\section*{Margin comments on the capillary instability of the crystal diameter}

At fixed interface height, a small radius error $\delta$ on a wide cylindrical crystal grows as $\delta(t)=\delta(0)\,e^{st}$, with
\begin{equation}
s\simeq C(\alpha_0)\,\frac{v h_0}{R_0^2},\qquad
C(\alpha_0)=\frac{2\sqrt2-(1+\sin\alpha_0)^{3/2}}{3\cos\alpha_0\sqrt{1-\sin\alpha_0}} .
\label{result}
\end{equation}
Here $v$ is the pull rate, $R_0$ the steady radius, $\alpha_0$ the growth angle and $h_0$ the equilibrium meniscus height of a wide crystal. The sign $\simeq$ means leading order in the ratio of capillary length to radius. Since $s>0$, capillarity alone does not stabilise the diameter. The comments below supply the steps.

\paragraph{1. On ``fixed interface height''.}
Heights $z$ are measured upward from the flat melt level far from the crystal. The crystal edge, where solid, melt and gas meet, lies at $z=h$ and $r=R(t)$. The pull rate $v$ is the upward speed of the crystal relative to the melt level, so a falling level or a lifted crucible needs no separate term. If $h$ is constant, the solid that leaves the edge upward at speed $v$ must be replaced at the same speed. The vertical growth rate at the edge is then $v$ itself. If $h$ varies, it is $v-\dot h$.

The further premises are these. Crystal and meniscus are axisymmetric. The melt is static apart from the slow motion of the edge, so the meniscus has its equilibrium shape at each instant. The melt surface extends outward far enough to become flat. The gas pressure is uniform, and $\rho$ denotes the density of the melt minus that of the gas. The surface tension $\gamma$ and the growth angle $\alpha_0$ are constants, with $0<\alpha_0<\pi/2$.

\paragraph{2. On ``the growth angle fixes the slope of the side''.}
Two angles must be kept apart. Follow the meniscus downward from the edge. Its tangent leans outward from the vertical by an angle $\alpha$, which depends on the shape of the meniscus. The growth angle $\alpha_0$ is the angle between this tangent and the newly formed side of the crystal. Continued downward, the side therefore leans outward by $\alpha-\alpha_0$.

In a time $dt$ a strip of side of vertical extent $v\,dt$ is formed. Its lower end lies farther out than its upper end by $v\,dt\tan(\alpha-\alpha_0)$. Hence
\begin{equation}
\frac{dR}{dt}=v\tan(\alpha-\alpha_0).
\label{kin}
\end{equation}
A cylinder requires $\alpha=\alpha_0$, not $\alpha=0$. Whether the cylinder is stable depends on how $\alpha$ changes when $R$ changes and $h$ does not.

\paragraph{3. On ``the meniscus obeys the Young--Laplace equation''.}
Let $\varphi$ be the angle by which the melt surface falls below the horizontal as $r$ increases, so that $dz/dr=-\tan\varphi$. At the edge $\varphi=\pi/2-\alpha$. Far away $\varphi=0$ and $z=0$.

Just below the surface the melt pressure is lower than the gas pressure by $\rho g z$. For a surface $z(r)$ with liquid beneath it, the Young--Laplace equation gives
\begin{equation}
\rho g z=\frac{\gamma}{r}\frac{d}{dr}\!\left(\frac{r\,z'}{\sqrt{1+z'^2}}\right)
=-\frac{\gamma}{r}\frac{d}{dr}(r\sin\varphi).
\label{yl}
\end{equation}
The sign can be read from a hump: there the bracket decreases outward, and the pressure inside the liquid exceeds that of the gas.

Height is a better variable than radius, because $h$ is the quantity held fixed. From $dz=-\tan\varphi\,dr$ one finds
\begin{equation}
\frac{d\sin\varphi}{dr}=\cos\varphi\,\frac{d\varphi}{dr}
=-\sin\varphi\,\frac{d\varphi}{dz}
=\frac{d\cos\varphi}{dz}.
\end{equation}
With the capillary length $a=\sqrt{2\gamma/(\rho g)}$, equation \eqref{yl} becomes
\begin{equation}
\frac{2z}{a^2}=-\frac{d\cos\varphi}{dz}-\frac{\sin\varphi}{r}.
\label{zform}
\end{equation}
The last term is the contribution of the horizontal curvature. It is the one place where the radius enters.

\paragraph{4. On ``integrating once''.}
Put $x=z/a$, $H=h/a$, $\varepsilon=a/R$ and $\xi=(r-R)/a$. Then $a/r=\varepsilon/(1+\varepsilon\xi)$. Integration of \eqref{zform} from the flat surface, where $\cos\varphi=1$, to the edge, where $\cos\varphi=\sin\alpha$, gives
\begin{equation}
\sin\alpha=1-H^2-\varepsilon\int_0^H\frac{\sin\varphi}{1+\varepsilon\xi}\,dx .
\label{first}
\end{equation}
No approximation has been added to the premises so far. The equation is not yet a solution, because $\varphi$ and $\xi$ under the integral belong to the unknown meniscus.

For $\varepsilon=0$ the integral drops out. The planar meniscus has
\begin{equation}
\cos\varphi_0=1-x^2,\qquad \sin\varphi_0=x\sqrt{2-x^2}.
\end{equation}
At $\alpha=\alpha_0$ this yields the equilibrium height of a wide crystal,
\begin{equation}
h_0=aH_0,\qquad H_0=\sqrt{1-\sin\alpha_0}.
\label{h0}
\end{equation}
In this limit $\alpha$ depends on $h$ but not on $R$. A planar meniscus therefore gives $s=0$, and the instability rests wholly on the horizontal curvature.

\paragraph{5. On ``the correction for finite radius''.}
Wide means $\varepsilon\ll1$. I take as a premise that, at fixed $H$, $\sin\alpha$ has an expansion in powers of $\varepsilon$ that may be differentiated term by term. To first order the planar shape may be put under the integral in \eqref{first}, with the denominator set to one:
\begin{equation}
\sin\alpha=1-H^2-\varepsilon J(H)+O(\varepsilon^2),
\label{expand}
\end{equation}
\begin{equation}
J(H)=\int_0^H x\sqrt{2-x^2}\,dx=\frac{2\sqrt2-(2-H^2)^{3/2}}{3}.
\label{J}
\end{equation}
The integral follows from the substitution $u=2-x^2$, $du=-2x\,dx$.

\paragraph{6. On ``higher terms are dropped''.}
The term of order $\varepsilon^2$ in \eqref{expand} can be worked out, and it vanishes. Integrating \eqref{zform} up to a general height $x$ instead of $H$ gives $\cos\varphi=1-x^2-\varepsilon J(x)$ to first order. Since $\delta(\sin\varphi)=-\cot\varphi\;\delta(\cos\varphi)$,
\begin{equation}
\sin\varphi=\sin\varphi_0+\varepsilon J(x)\cot\varphi_0+O(\varepsilon^2).
\end{equation}
The distance from the edge is, to lowest order,
\begin{equation}
\xi_0(x)=\int_x^H\cot\varphi_0\,dx',\qquad
\cot\varphi_0=\frac{1-x^2}{x\sqrt{2-x^2}} .
\end{equation}
Insert both in \eqref{first} and use $1/(1+\varepsilon\xi)=1-\varepsilon\xi_0+\dots$. The coefficient of $\varepsilon^2$ in $\sin\alpha$ is
\begin{equation}
K=\int_0^H\left[\xi_0\sin\varphi_0-J\cot\varphi_0\right]dx .
\end{equation}
Now $J'=\sin\varphi_0$ and $\xi_0'=-\cot\varphi_0$, so the integrand is the derivative of a product:
\begin{equation}
K=\int_0^H\frac{d}{dx}\left(J\xi_0\right)dx=\Big[J\xi_0\Big]_0^H=0 .
\label{K}
\end{equation}
At the upper limit $\xi_0=0$. At the lower limit $J$ vanishes as $x^2$ while $\xi_0$ grows as $-\ln x$, so the product vanishes there too. The remainder in \eqref{expand} is therefore $O(\varepsilon^3)$ at fixed $H$.

\paragraph{7. On ``a wider crystal flares outward''.}
At fixed $h$ the number $H$ is fixed, and $d\varepsilon/dR=-\varepsilon/R$. Differentiation of \eqref{expand} gives
\begin{equation}
\cos\alpha\left(\frac{\partial\alpha}{\partial R}\right)_{\!h}
=\frac{aJ(H)}{R^2}\left[1+O(\varepsilon^2)\right].
\label{slope}
\end{equation}
The right-hand side is positive because $J>0$.

The sign has a direct reading. Seen from above, the raised melt is convex, and this horizontal curvature raises the pressure in the melt. The hydrostatic pressure at each height is prescribed, so the curvature in the vertical plane must compensate by turning the surface more strongly. The meniscus then arrives at the edge steeper, with smaller $\alpha$. A larger radius weakens the effect and leaves $\alpha$ larger. By \eqref{kin}, a crystal that is too wide then widens further. One that is too narrow narrows further.

\paragraph{8. On ``linearising''.}
Let the steady cylinder have radius $R_0$ and height $h_s$, with $\alpha(h_s,R_0)=\alpha_0$. Put $R=R_0+\delta$ and keep $h=h_s$. Near zero the tangent equals its argument to first order, so \eqref{kin} becomes
\begin{equation}
\frac{d\delta}{dt}=s\,\delta,\qquad
s=v\left(\frac{\partial\alpha}{\partial R}\right)_{\!h}
=\frac{v\,a\,J(H_s)}{R_0^2\cos\alpha_0}\left[1+O(\varepsilon_0^2)\right],
\label{srate}
\end{equation}
with $H_s=h_s/a$ and $\varepsilon_0=a/R_0$. The solution is the exponential stated at the start.

The height $H_s$ is not quite $H_0$. By \eqref{expand} it satisfies, through second order,
\begin{equation}
H_s^2+\varepsilon_0J(H_s)=1-\sin\alpha_0 .
\label{hs}
\end{equation}
The left-hand side increases with $H_s$, so the root is unique, and it lies below $H_0$ by an amount of order $\varepsilon_0$. At leading order $H_s$ may be replaced by $H_0$. Then $2-H_0^2=1+\sin\alpha_0$, and
\begin{equation}
s\simeq\frac{v a}{3R_0^2\cos\alpha_0}\left[2\sqrt2-(1+\sin\alpha_0)^{3/2}\right].
\end{equation}
Division and multiplication by $h_0=a\sqrt{1-\sin\alpha_0}$ turn this into \eqref{result}.

\paragraph{9. On ``the numerical factor''.}
The factor $C$ is the mean of $\sin\varphi_0$ over the height of the meniscus, divided by its value $\cos\alpha_0$ at the edge. If $\sin\varphi_0$ rose linearly with height, $C$ would be $1/2$. But
\begin{equation}
\frac{d^2}{dx^2}\,x\sqrt{2-x^2}=-\frac{2x(3-x^2)}{(2-x^2)^{3/2}}<0
\qquad(0<x<1),
\end{equation}
so the curve lies above its chord and $C>1/2$. The value $1/2$ is approached as $\alpha_0\to\pi/2$, where $H_0\to0$. In the opposite limit, $\alpha_0\to0$, the factor tends to $(2\sqrt2-1)/3$.

\paragraph{10. On ``capillarity alone''.}
The derivation contains no equation for $h$; its constancy was a premise. Suppose instead that the heat balance, or a controller acting on it, makes the height follow the radius as $h=h_s+k\delta$. The growth rate at the edge is now $v-\dot h$. In \eqref{kin} this factor multiplies a tangent that is already of first order in $\delta$, so $\dot h$ drops out of the linear equation. The height does change the angle: from \eqref{expand}, $\cos\alpha_0\,\partial\alpha/\partial h\simeq-2h_0/a^2$. With the leading order kept in each term,
\begin{equation}
s_k\simeq s-\frac{2vh_0k}{a^2\cos\alpha_0}
=s\left(1-\frac{k}{k_c}\right),\qquad
k_c=\frac{C\,a^2\cos\alpha_0}{2R_0^2}.
\label{kc}
\end{equation}
The diameter is stable in this model if $k>k_c$: the interface must rise when the crystal becomes too wide. A fixed height, $k=0$, lies on the unstable side.

\paragraph{11. On ``time or length''.}
During a time $t$ the crystal is pulled by $\ell=vt$. The error then grows as
\begin{equation}
\delta=\delta(0)\,e^{\ell/\Lambda},\qquad
\Lambda=\frac vs\simeq\frac{R_0^2}{C h_0}.
\label{lambda}
\end{equation}
The pull rate cancels. Pulling faster shortens the time in which an error grows, but not the length of crystal over which it grows.

\paragraph{12. Illustration: a wide silicon crystal.}
Take a crystal of diameter 300 mm pulled at 0.5 mm per minute, with $g=$ 9.81 m/s$^2$. For the melt, assume a surface tension of 0.75 N/m, a density of 2500 kg/m$^3$ and a growth angle of 10 degrees. The results belong to this model melt.

The capillary length is $a=$ 7.82 mm, so $\varepsilon_0=$ 0.0521. Equation \eqref{h0} gives $h_0=$ 7.11 mm, and \eqref{result} gives $C=$ 0.580. The instability rate is
\begin{equation}
s\simeq C\,\frac{vh_0}{R_0^2}=\text{0.132 per day},
\end{equation}
which corresponds to an $e$-folding time of 7.58 days and a length $\Lambda=$ 5.46 m. If the height $H_s$ from \eqref{hs} is used in \eqref{srate} instead of $H_0$, the rate is lower by 2.8 percent.

Over a body length of 2 m, which is shorter than $\Lambda$, an initial radius error of 1 mm grows to 1.44 mm at fixed height. By \eqref{kc}, the growth stops if the interface rises by 0.776 micrometres for each millimetre of excess radius, and the error decays if it rises by more.

The length $\Lambda$ over which a radius error grows by a factor $e$ at fixed interface height is plotted from \eqref{lambda} against the crystal diameter $2R_0$, with the surface tension held at 0.75 N/m, the density at 2500 kg/m$^3$, the growth angle at 10 degrees and $g$ at 9.81 m/s$^2$. It rises as the square of the diameter and crosses the body length of 2 m at a diameter of 182 mm. In a narrower crystal the error grows by more than a factor $e$ over that body length, in a wider one by less.

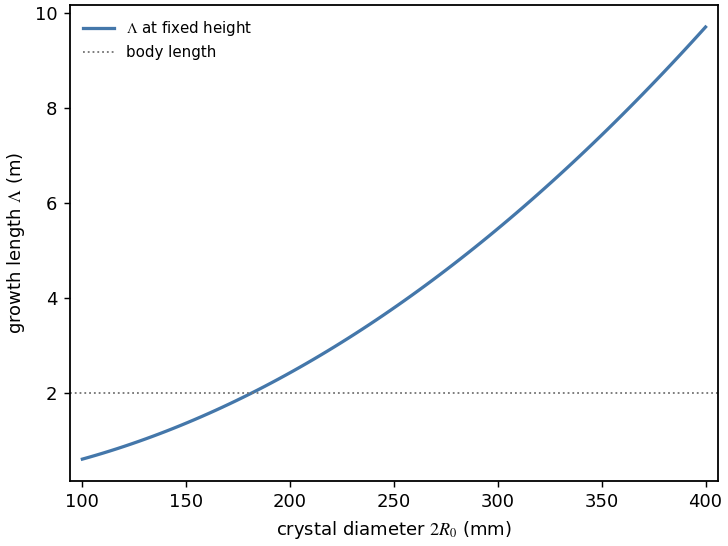

